\section*{Diffusion-controlled levelling of a sinusoidal surface}

\textbf{Statement.} A metal surface has height $s(x)=a\cos kx$ about its mean, with $y$ pointing into the liquid. A reactant diffuses to it from a flat edge at $y=\delta$. Removal of a mean thickness $h$ reduces the amplitude to
\begin{equation}
a(h)=a_0\exp\left[-kh\coth(k\delta)\right],
\label{eq:law}
\end{equation}
which becomes $a_0\exp(-h/\delta)$ in the limit $k\delta\to0$.

\textbf{Premises.} Diffusion is quasi-steady with constant diffusivity $D$, and the liquid in the layer is at rest. The concentration $c$ is zero at the metal and $c_b$ at the edge. Each mole of reactant removes a metal volume $\Omega$. The edge follows the mean surface, so $\delta$ stays fixed. Terms are kept to first order in $a$.

\textbf{Smallest model: two columns.} Column 1 stands on a crest at $y=a$, column 2 in a valley at $y=-a$. They exchange reactant sideways:
\begin{equation}
c_1''=\frac{k^2}{2}(c_1-c_2),\qquad c_2''=\frac{k^2}{2}(c_2-c_1).
\label{eq:two}
\end{equation}
Primes denote $d/dy$. The mean $m=(c_1+c_2)/2$ and half-difference $d=(c_1-c_2)/2$ separate:
\begin{equation}
m''=0,\qquad d''=k^2d.
\end{equation}
To first order, $c_1(a)=c_2(-a)=0$ gives $m(0)=0$ and $d(0)=-a\,m'(0)$. At the edge, $m(\delta)=c_b$ and $d(\delta)=0$. Hence
\begin{equation}
m=\frac{c_b\,y}{\delta},\qquad d=-\frac{a c_b}{\delta}\,\frac{\sinh k(\delta-y)}{\sinh k\delta}.
\end{equation}
The columns recede at speeds $\Omega D c_i'$, so
\begin{equation}
\frac{dh}{dt}=\frac{\Omega D c_b}{\delta},\qquad
\frac{da}{dt}=-\Omega D\,d'(0)=-\frac{\Omega D c_b}{\delta}\,k\coth(k\delta)\,a.
\end{equation}
Division gives $da/dh=-k\coth(k\delta)\,a$, whose solution is (\ref{eq:law}). The factors $\Omega$, $D$ and $c_b$ cancel.

\textbf{Numbers.} Take a model copper ripple of wavelength 1 $\mu$m under a layer of 20 $\mu$m, with initial amplitude 10 nm. The crest initially recedes at 1.063 times the mean speed and the valley at 0.937 times. The amplitude falls by a factor $e$ for each
\begin{equation}
h_e=\frac{\tanh(k\delta)}{k}
\end{equation}
removed, here 159 nm. After removal of 500 nm the amplitude is 0.432 nm. The long-wave expression would give 9.75 nm, because it replaces $h_e$ by $\delta$.

\textbf{Comparison with the continuous surface.} Put
\begin{equation}
c(x,y)=\frac{c_b\,y}{\delta}+g(y)\cos kx .
\end{equation}
Laplace's equation requires $g''=k^2g$. The conditions at the surface and edge give $g(0)=-ac_b/\delta$ and $g(\delta)=0$, so $g=d$. The vertical recession speed is
\begin{equation}
\Omega D\left(\partial_y c-s'(x)\,\partial_x c\right)_{y=s}
=\frac{\Omega D c_b}{\delta}\left[1+ak\coth(k\delta)\cos kx\right]+O(a^2),
\end{equation}
since $s'\partial_xc$ is of second order. The two columns are the positions $x=0$ and $x=\pi/k$, where $\cos kx=\pm1$. Their exchange coefficient $k^2/2$ gives the difference mode the same lateral eigenvalue, $-k^2$, as $\cos kx$. Both descriptions therefore have the same levelling rate for every $k>0$.

For a ripple of wavelength 1 mm under the same layer, $k\delta$ is 0.126 and $h_e$ is 19.9 $\mu$m, against the long-wave value $\delta$ of 20 $\mu$m.

How does the removal $h_e$ needed to reduce the amplitude by a factor $e$ depend on the ripple's wavelength? The plot shows $h_e$ for a layer fixed at $\delta=$ 20 $\mu$m, together with its two limits. Short ripples follow $1/k$, whatever the layer thickness; around $k\delta=1$, a wavelength of 126 $\mu$m, the curve bends over and then approaches $\delta$ from below.

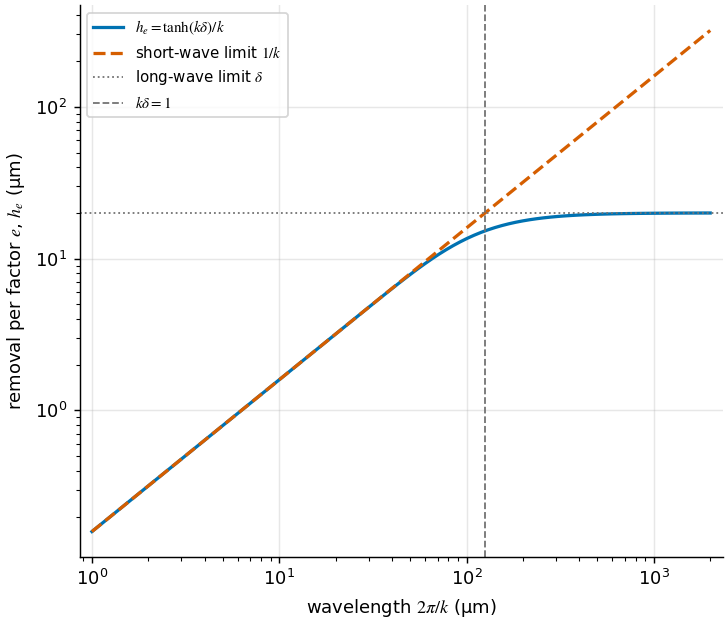

